# Write energy of a four-level NOR cell moved by 1 V

## Problem

A floating-gate NOR cell stores 2 bits in four threshold levels. Channel hot electrons raise its threshold by 1.00 V, from one level to the next. The readings below describe a model cell. They were made for this exercise and rounded as data are.

**Replica block.** The floating gates of 10000 identical cells are joined and contacted. Electrons of total charge magnitude 4.00 pC, with standard uncertainty 0.02 pC, are placed on them. The threshold rises by 0.80 V, with standard uncertainty 0.01 V.

**Write series.** Each write starts from the same threshold and holds the drain at 4.5 V. The charge through the drain terminal is averaged per cell.

| Threshold rise (V) | Drain charge per cell (pC) |
|---|---|
| 0.50 | 19.2 |
| 0.75 | 32.0 |
| 1.00 | 47.9 |

Each charge has standard uncertainty 0.2 pC, which includes the uncertainty of the end point. The threshold rises then count as exact.

**Supply series.** The converter that feeds the drain line delivers a set charge at 4.5 V to a test load. The energy taken from the external supply is read. Line charging and leakage are the same in both runs.

| Delivered charge (nC) | Supply energy (nJ) |
|---|---|
| 1.00 | 14.1 |
| 4.00 | 51.5 |

Each energy has standard uncertainty 0.1 nJ. The delivered charges and the drain voltage count as exact, and all reading errors are independent.

**Model.** Let $v$ be the threshold rise since the start of the write. The injection efficiency is the ratio of the current magnitudes into the floating gate and through the drain terminal, and it follows

$$g(v)=\frac{I_G}{I_D}=g_0\,e^{-v/v_0}.$$

The supply energy is $W=B+V_DQ/e$, where $Q$ is the delivered charge, $B$ the energy of line charging and leakage, and $e$ a constant conversion efficiency.

**Tasks**

- (a) Find the control-gate capacitance $C_{CG}$ of one cell. [3 marks]
- (b) Infer $v_0$ and $g_0$ from the first and last rows of the write series. [6 marks]
- (c) Test the model with the middle row. [4 marks]
- (d) Infer $e$ and $B$. [3 marks]
- (e) Derive the write energy per cell and per stored bit, without line charging and leakage. State which mean of $g$ enters. [6 marks]
- (f) Derive the uncertainty of this energy. [3 marks]

## Solution

### (a) Control-gate capacitance

Let the floating gate have total capacitance $C_T$ and charge $Q_F$. With constant capacitances its potential is

$$V_F=\frac{C_{CG}V_{CG}+Q_F+\text{terms of the other terminals}}{C_T}.$$

The threshold is the value of $V_{CG}$ at which $V_F$ reaches a fixed value, with the other terminals at fixed read voltages. A change of charge therefore obeys $C_{CG}\,\Delta V_T+\Delta Q_F=0$. Injected electrons of charge magnitude $q$ give $\Delta Q_F=-q$, so

$$\Delta V_T=\frac{q}{C_{CG}}.$$

In the replica block, $M$ identical cells share the charge $q_r$ equally. For the observed rise $v_r$,

$$C_{CG}=\frac{q_r}{M v_r},\qquad
\rho_C=\sqrt{\left(\frac{s_{q}}{q_r}\right)^2+\left(\frac{s_{v}}{v_r}\right)^2}.$$

Here $\rho_C$ is the relative standard uncertainty, and $s_q$ and $s_v$ are the uncertainties of the two readings. The result is $C_{CG}=$ 0.500 fF, with relative uncertainty 1.3 %.

### (b) Injection parameters

While a drain charge $dQ_D$ flows, the floating gate receives $g\,dQ_D$. Part (a) turns this into a threshold rise:

$$C_{CG}\,dv=g(v)\,dQ_D.$$

Integration from the start of the write gives

$$Q_D(v)=\frac{C_{CG}}{g_0}\int_0^v e^{v'/v_0}\,dv'
=\frac{C_{CG}v_0}{g_0}\left(e^{v/v_0}-1\right).$$

The time course of the drain current has dropped out.

Let $Q_1$ and $Q_2$ be the drain charges at $v_1$ and $v_2=2v_1$, and set $u=e^{v_1/v_0}$. Then

$$\frac{Q_2}{Q_1}=\frac{u^2-1}{u-1}=u+1.$$

The inversion is therefore explicit:

$$u=\frac{Q_2}{Q_1}-1,\qquad v_0=\frac{v_1}{\ln u},\qquad
g_0=\frac{C_{CG}\,v_0\,(u-1)}{Q_1}.$$

A positive $v_0$ requires $Q_2>2Q_1$, which the readings satisfy. They give $u=$ 1.49, $v_0=$ 1.24 V and $g_0=$ 1.60 × 10⁻⁵.

The write series depends on $C_{CG}$ and $g_0$ through their ratio. Multiplying both by the same factor leaves every drain charge unchanged, so the replica reading is needed to separate them.

**Errors.** Let $r=Q_2/Q_1=u+1$, and let $\delta_1$, $\delta_2$ and $\delta_C$ be the relative errors of $Q_1$, $Q_2$ and $C_{CG}$. To first order,

$$du=r(\delta_2-\delta_1).$$

Differentiating $\ln v_0=\ln v_1-\ln\ln u$ gives

$$\frac{dv_0}{v_0}=D(\delta_1-\delta_2),\qquad D=\frac{r}{u\ln u}.$$

Differentiating $\ln g_0$ gives

$$\frac{dg_0}{g_0}=\delta_C-(1+Kr)\,\delta_1+Kr\,\delta_2,\qquad
K=\frac{1}{u-1}-\frac{1}{u\ln u}.$$

With $\rho_1=s_Q/Q_1$ and $\rho_2=s_Q/Q_2$, the relative standard uncertainties are

$$\rho_{v_0}=D\sqrt{\rho_1^2+\rho_2^2},\qquad
\rho_{g_0}=\sqrt{\rho_C^2+(1+Kr)^2\rho_1^2+(Kr)^2\rho_2^2}.$$

The factor $D=$ 4.15 enlarges the relative errors of the charges. The uncertainties are 4.7 % for $v_0$ and 2.4 % for $g_0$. In both, the reading $Q_1$ is the largest contributor.

The two parameters share the errors of $Q_1$ and $Q_2$. Their correlation coefficient is

$$\kappa=-\frac{D\left[(1+Kr)\rho_1^2+Kr\,\rho_2^2\right]}{\rho_{v_0}\rho_{g_0}},$$

which equals −0.81. An error that raises $v_0$ thus tends to lower $g_0$.

### (c) Test with the middle row

The middle row lies at $v_3=\tfrac32v_1$ and was not used in (b). With $s=\sqrt u$, the model predicts

$$Q_3^{\text{mod}}=Q_1\frac{s^3-1}{s^2-1}=Q_1 f,\qquad f=s+\frac{1}{s+1}.$$

The derivative of $f$ with respect to $u$ is

$$f'=\frac{1}{2s}\left[1-\frac{1}{(s+1)^2}\right]=\frac{s+2}{2(s+1)^2}.$$

Since $u=Q_2/Q_1-1$, the sensitivities of the prediction are

$$\frac{\partial Q_3^{\text{mod}}}{\partial Q_1}=f-rf',\qquad
\frac{\partial Q_3^{\text{mod}}}{\partial Q_2}=f'.$$

The difference between reading and prediction has standard uncertainty

$$s_\Delta=s_Q\sqrt{1+(f-rf')^2+f'^2}.$$

The prediction is 32.1 pC and the reading is 32.0 pC. They differ by 0.11 pC, which is less than $s_\Delta=$ 0.27 pC. The middle row is consistent with the exponential form of $g(v)$.

The middle reading falls on the model curve drawn through the two outer readings, and this curve bends upward from the straight line for a constant efficiency $g_0$. Plotted is the drain charge per cell $Q_D$ against the threshold rise $v$, with $C_{CG}=$ 0.500 fF, $v_0=$ 1.24 V and $g_0=$ 1.60 × 10⁻⁵ held fixed.

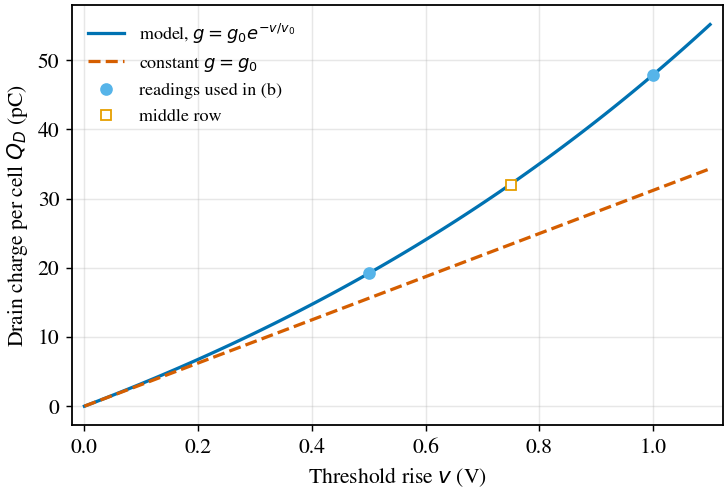

### (d) Conversion efficiency and fixed energy

Let the delivered charges be $L_a$ and $L_b$ and the supply energies $W_a$ and $W_b$. Subtracting the two runs removes $B$:

$$S=\frac{W_b-W_a}{L_b-L_a}=\frac{V_D}{e},\qquad e=\frac{V_D}{S},\qquad B=W_a-SL_a.$$

The slope $S$ is the supply energy per unit of delivered charge. Each energy reading has uncertainty $s_W$, so

$$\rho_e=\rho_S=\frac{\sqrt2\,s_W}{W_b-W_a}.$$

Writing $B=(L_bW_a-L_aW_b)/(L_b-L_a)$ gives

$$s_B=s_W\frac{\sqrt{L_a^2+L_b^2}}{L_b-L_a}.$$

The results are $e=$ 0.361, with relative uncertainty 0.38 %, and $B=$ 1.63 nJ, with standard uncertainty 0.14 nJ.

### (e) Write energy

The drain voltage is constant during the write, so the energy delivered to the drain is

$$\int V_DI_D\,dt=V_DQ_2.$$

Define the mean injection efficiency as the ratio of total charges:

$$\bar g=\frac{\int I_G\,dt}{\int I_D\,dt}=\frac{C_{CG}v_2}{Q_2}.$$

Solving for $Q_2$ and dividing the drain energy by $e$ gives the supply energy per cell:

$$\boxed{E=\frac{V_D\,C_{CG}\,\Delta V_T}{\bar g\,e}},\qquad \Delta V_T=v_2.$$

This energy covers the drain supply. It excludes $B$ and the work of the control-gate supply.

The readings give $\bar g=$ 1.04 × 10⁻⁵ and $E=$ 597 pJ per cell. The cell stores 2 bits, so this transition costs $E/2=$ 299 pJ per stored bit.

**Which mean enters.** Inserting $dQ_D=C_{CG}\,dv/g$ in the definition of $\bar g$ gives

$$\bar g=\frac{v_2}{\displaystyle\int_0^{v_2}\frac{dv}{g(v)}}
=g_0\frac{x}{e^x-1},\qquad x=\frac{v_2}{v_0}.$$

In the last expression, $e^x$ is the exponential function. The required mean is the harmonic mean over the threshold rise. The arithmetic mean over the same interval is

$$g_{\text{ar}}=\frac1{v_2}\int_0^{v_2}g(v)\,dv=g_0\frac{1-e^{-x}}{x}.$$

Their ratio is

$$\frac{g_{\text{ar}}}{\bar g}=\frac{e^x+e^{-x}-2}{x^2}
=\left[\frac{\sinh(x/2)}{x/2}\right]^2>1\qquad(x>0).$$

Putting $g_{\text{ar}}$ in the energy formula would give a result too low by 5.2 % for the inferred $v_0$.

**Division of the cost.** The first half of the threshold rise costs $SQ_1$ and the second half costs $S(Q_2-Q_1)$. Their values are 239 pJ and 358 pJ. The ratio of the second to the first is $Q_2/Q_1-1=u$, the factor by which $g$ falls over a rise of $v_1$.

### (f) Uncertainty of the write energy

The inferred quantities in the energy formula share readings. Inserting $\bar g=C_{CG}v_2/Q_2$ and $e=V_D/S$ gives

$$E=\frac{V_DC_{CG}v_2}{(C_{CG}v_2/Q_2)(V_D/S)}=SQ_2.$$

The capacitance cancels, and its error does not reach $E$. The remaining readings are independent, so

$$\rho_E=\sqrt{\rho_2^2+\rho_S^2}
=\sqrt{\left(\frac{s_Q}{Q_2}\right)^2+\frac{2s_W^2}{(W_b-W_a)^2}}.$$

This is 0.56 %, or 3.4 pJ per cell and 1.7 pJ per stored bit.

An answer that treats $C_{CG}$, $\bar g$ and $e$ as independent earns no mark for the final uncertainty. From $\bar g=C_{CG}v_2/Q_2$ follows $\rho_{\bar g}^2=\rho_C^2+\rho_2^2$, and that answer would obtain

$$\rho_{\text{ind}}^2=\rho_C^2+\rho_{\bar g}^2+\rho_e^2=\rho_E^2+2\rho_C^2.$$

It would state 2.0 %, because it counts the capacitance error twice and omits the covariance that cancels it.

### Inferred values

| Quantity | Value | Relative standard uncertainty (%) |
|---|---|---|
| $C_{CG}$ | 0.500 fF | 1.3 |
| $v_0$ | 1.24 V | 4.7 |
| $g_0$ | 1.60 × 10⁻⁵ | 2.4 |
| $\bar g$ over the full rise | 1.04 × 10⁻⁵ | 1.4 |
| $e$ | 0.361 | 0.38 |
| $B$ | 1.63 nJ | 8.4 |
| $E$ per cell | 597 pJ | 0.56 |
| $E/2$ per stored bit | 299 pJ | 0.56 |